\section{Response of the run variance component to a shift of one run}

\subsection*{Model and question}

Sputter run $i=1,\dots,a$ yields $n$ wafers with film resistivities
\begin{equation}
y_{ij}=\mu+A_i+e_{ij},\qquad A_i\sim N(0,\sigma_A^2),\quad e_{ij}\sim N(0,\sigma_E^2),
\label{eq:model}
\end{equation}
where all $A_i$ and $e_{ij}$ are independent, $a\ge 2$, $n\ge 2$, $\sigma_A^2\ge 0$ and $\sigma_E^2>0$. Resistivities are in $\mu\Omega\,$cm and variances in $(\mu\Omega\,\mathrm{cm})^2$. The readings below are made up for a model molybdenum film, with $a=4$ and $n=3$.

\begin{center}
\begin{tabular}{c|ccc|c}
Run & \multicolumn{3}{c|}{Readings} & Mean $\bar y_i$\\ \hline
1 & 11.8 & 12.0 & 12.2 & 12.0\\
2 & 12.1 & 12.5 & 12.0 & 12.2\\
3 & 12.3 & 11.9 & 12.1 & 12.1\\
4 & 12.4 & 12.9 & 12.5 & 12.6
\end{tabular}
\end{center}

Every reading of run 4 is now shifted by the same amount $\delta$, and the other runs stay as they are. How do the restricted maximum likelihood (REML) estimates of $\sigma_A^2$ and $\sigma_E^2$ respond to $\delta=0.2$, $-0.2$, $-0.4$ and $-1.0$?

\subsection*{The closed REML solution}

Let $\bar y$ be the grand mean and
\begin{equation}
SS_A=n\sum_i(\bar y_i-\bar y)^2,\qquad SS_E=\sum_{i,j}(y_{ij}-\bar y_i)^2,
\end{equation}
with $MS_A=SS_A/(a-1)$ and $MS_E=SS_E/[a(n-1)]$. Both sums are taken to be positive. REML uses the likelihood of the $an-1$ orthonormal contrasts that are free of $\mu$. Of these, $a-1$ lie between runs and have variance $\lambda=\sigma_E^2+n\sigma_A^2$; the other $a(n-1)$ lie within runs and have variance $\sigma_E^2$. They are independent, so minus twice the log-likelihood is, up to a constant,
\begin{equation}
L=(a-1)\ln\lambda+\frac{SS_A}{\lambda}+a(n-1)\ln\sigma_E^2+\frac{SS_E}{\sigma_E^2},
\qquad \lambda\ge\sigma_E^2 .
\label{eq:L}
\end{equation}
In the variables $u=1/\lambda$ and $v=1/\sigma_E^2$, $L$ is strictly convex and the constraint reads $u\le v$. The free minimum is at $\lambda=MS_A$, $\sigma_E^2=MS_E$. If $MS_A\ge MS_E$, it is allowed, and
\begin{equation}
\hat\sigma_E^2=MS_E,\qquad \hat\sigma_A^2=\frac{MS_A-MS_E}{n}.
\label{eq:free}
\end{equation}
If $MS_A<MS_E$, the free minimum has $u>v$. The segment from any point with $u<v$ to this minimum crosses the line $u=v$, and by convexity $L$ is lower at the crossing. The constrained minimum therefore lies on $u=v$, where $L=(an-1)\ln\sigma_E^2+(SS_A+SS_E)/\sigma_E^2$. Hence
\begin{equation}
\hat\sigma_A^2=0,\qquad \hat\sigma_E^2=\frac{SS_A+SS_E}{an-1}.
\label{eq:pooled}
\end{equation}

\subsection*{Prediction by reasoning}

A common shift leaves the differences within run 4 unchanged, so $MS_E$ is fixed. The shift acts through the gap $g=G+\delta$ between run 4 and the mean $m$ of the other runs, where $G=0.500$ is the gap before the shift. The sign of $g$ does not matter, because $SS_A$ contains squares.

\begin{itemize}
\item $\delta=0.2$ widens the gap: $\hat\sigma_A^2$ rises and $\hat\sigma_E^2$ stays.
\item $\delta=-0.2$ narrows it: $\hat\sigma_A^2$ falls.
\item $\delta=-0.4$ narrows it further. If $MS_A$ drops below $MS_E$, $\hat\sigma_A^2$ stops at zero. Then $\hat\sigma_E^2$ falls too, since \eqref{eq:pooled} is a weighted mean of $MS_A$ and $MS_E$.
\item $\delta=-1.0=-2G$ reverses the gap at equal size: neither estimate changes.
\end{itemize}

\subsection*{Calculation}

The grand mean is $m+g/a$. Inserting it gives
\begin{equation}
SS_A=S_0+\frac{n(a-1)}{a}\,g^2,\qquad S_0=n\sum_{i\ne 4}(\bar y_i-m)^2 .
\label{eq:gap}
\end{equation}
As long as \eqref{eq:free} holds before and after the shift, subtraction yields
\begin{equation}
\Delta\hat\sigma_A^2=\frac{(G+\delta)^2-G^2}{a}=\frac{\delta(2G+\delta)}{a}.
\label{eq:delta}
\end{equation}
At fixed $G$ and $\delta$ the response scales as $1/a$, so one shifted run weighs more when runs are few. The number of wafers per run cancels.

Setting $MS_A=MS_E$ in \eqref{eq:gap} gives the gap at which the constraint takes over,
\begin{equation}
g_c=\sqrt{\frac{a\,[(a-1)MS_E-S_0]}{n(a-1)}},
\label{eq:gc}
\end{equation}
provided that $S_0<(a-1)MS_E$. Here $S_0=0.0600$ and $MS_E=0.0550$, so $g_c=0.216$. The estimate $\hat\sigma_A^2$ is zero for every $\delta$ from $-0.716$ to $-0.284$.

Before the shift, $MS_A=0.2075$ exceeds $MS_E$, and \eqref{eq:free} gives $\hat\sigma_A^2=0.0508$ and $\hat\sigma_E^2=0.0550$. The changes from these values are:

\begin{center}
\begin{tabular}{cccccc}
$\delta$ & $g$ & $MS_A$ & $\hat\sigma_A^2$ & $\Delta\hat\sigma_A^2$ & $\Delta\hat\sigma_E^2$\\ \hline
$0.2$ & $0.700$ & $0.388$ & $0.111$ & $0.0600$ & $0$\\
$-0.2$ & $0.300$ & $0.0875$ & $0.0108$ & $-0.0400$ & $0$\\
$-0.4$ & $0.100$ & $0.0275$ & $0$ & $-0.0508$ & $-0.00750$\\
$-1.0$ & $-0.500$ & $0.207$ & $0.0508$ & $0$ & $0$
\end{tabular}
\end{center}

All four signs agree with the reasoning. Equal shifts up and down have unequal effects: by \eqref{eq:delta}, the term $\delta^2/a$ adds to the rise at $\delta=0.2$ and reduces the fall at $\delta=-0.2$. At $\delta=-0.4$ the constraint is active. Equation \eqref{eq:free} would return $\hat\sigma_A^2=-0.00917$, which is not allowed; \eqref{eq:pooled} returns zero and lowers $\hat\sigma_E^2$ to $0.0475$.

The curve of $\hat\sigma_A^2$ lies flat at zero between the two marked shifts $\delta=-G\pm g_c$. Both REML estimates are plotted against the shift $\delta$ of run 4, with the readings of the other three runs held fixed. Only between the marks does $\hat\sigma_E^2$ leave its constant level, and it is lowest at $\delta=-G=-0.500$ $\mu\Omega\,$cm, where the gap closes.

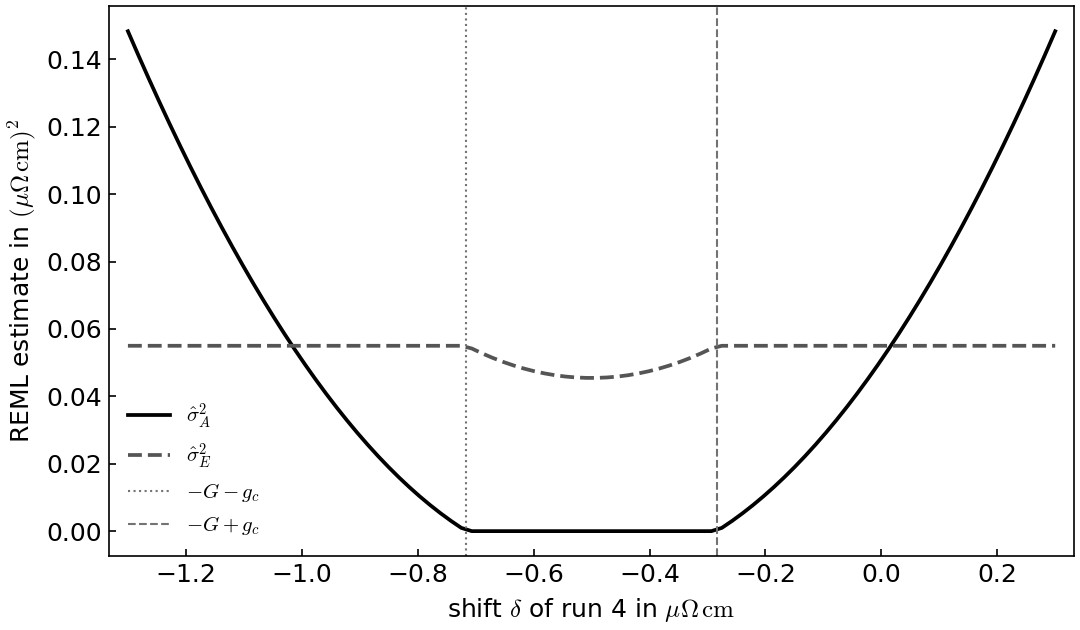

